The fall in resistance from 8 K to 1 K doesn't rule out interference between time-reversed electron paths, so it can't establish a metallic ground state. In (a), compare the solid blue and black curves inside the grey band, then follow both out of it to the left.

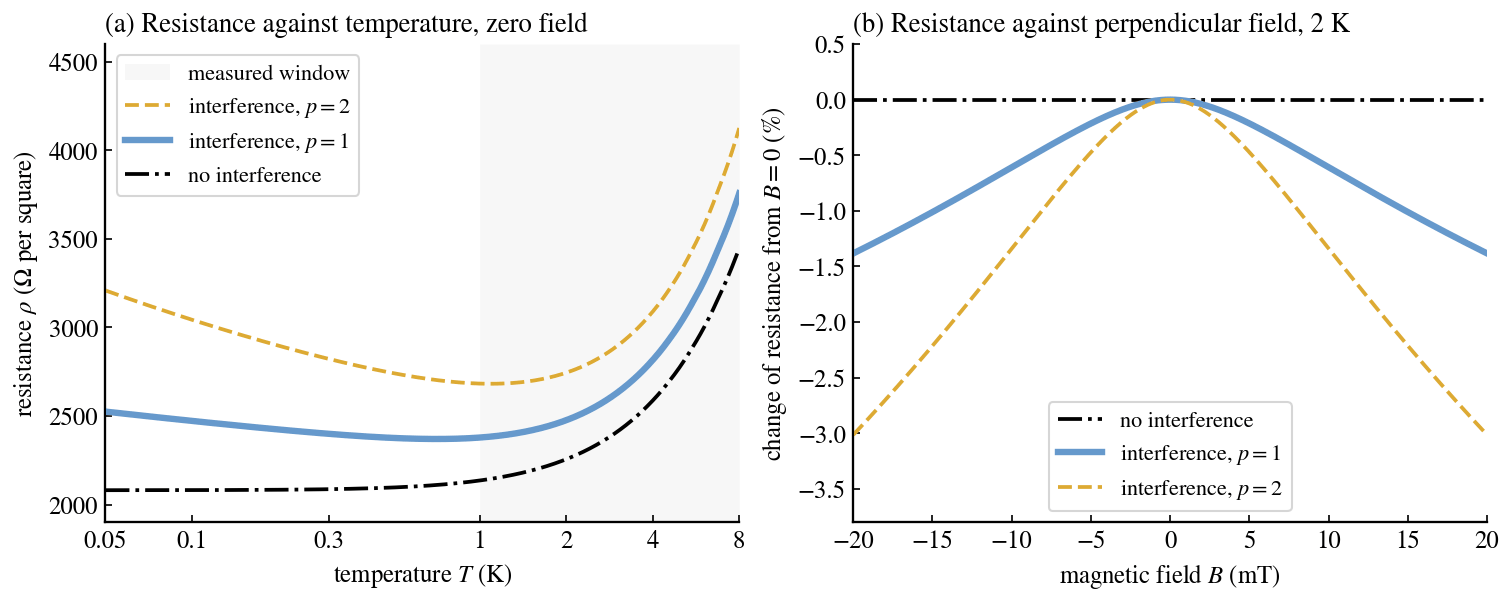

To test for interference without cooling further, stay at 2 K and sweep a small perpendicular field, as in (b). Take the blue drop at 20 mT and apply it to the blue resistance at 2 K in (a): the signal is about 35 Ω per square. Resolving 1 Ω is enough to tell blue from black.

Sweep both field directions and average $R(B)$ with $R(-B)$. At the modelled density, $n=3\times10^{11}$ cm⁻², the Hall resistance $B/ne$ is about 42 Ω at 20 mT, so slightly misaligned contacts could mix in a slope. Averaging removes it and keeps the peak.

Then repeat at 1 K. With the dephasing rate proportional to $T$, as assumed here, the peak should sharpen.

A peak would establish interference, but not an insulating ground state. These curves come from a screening model of a silicon-like layer that omits interaction corrections, which could strengthen or oppose the low-temperature upturn.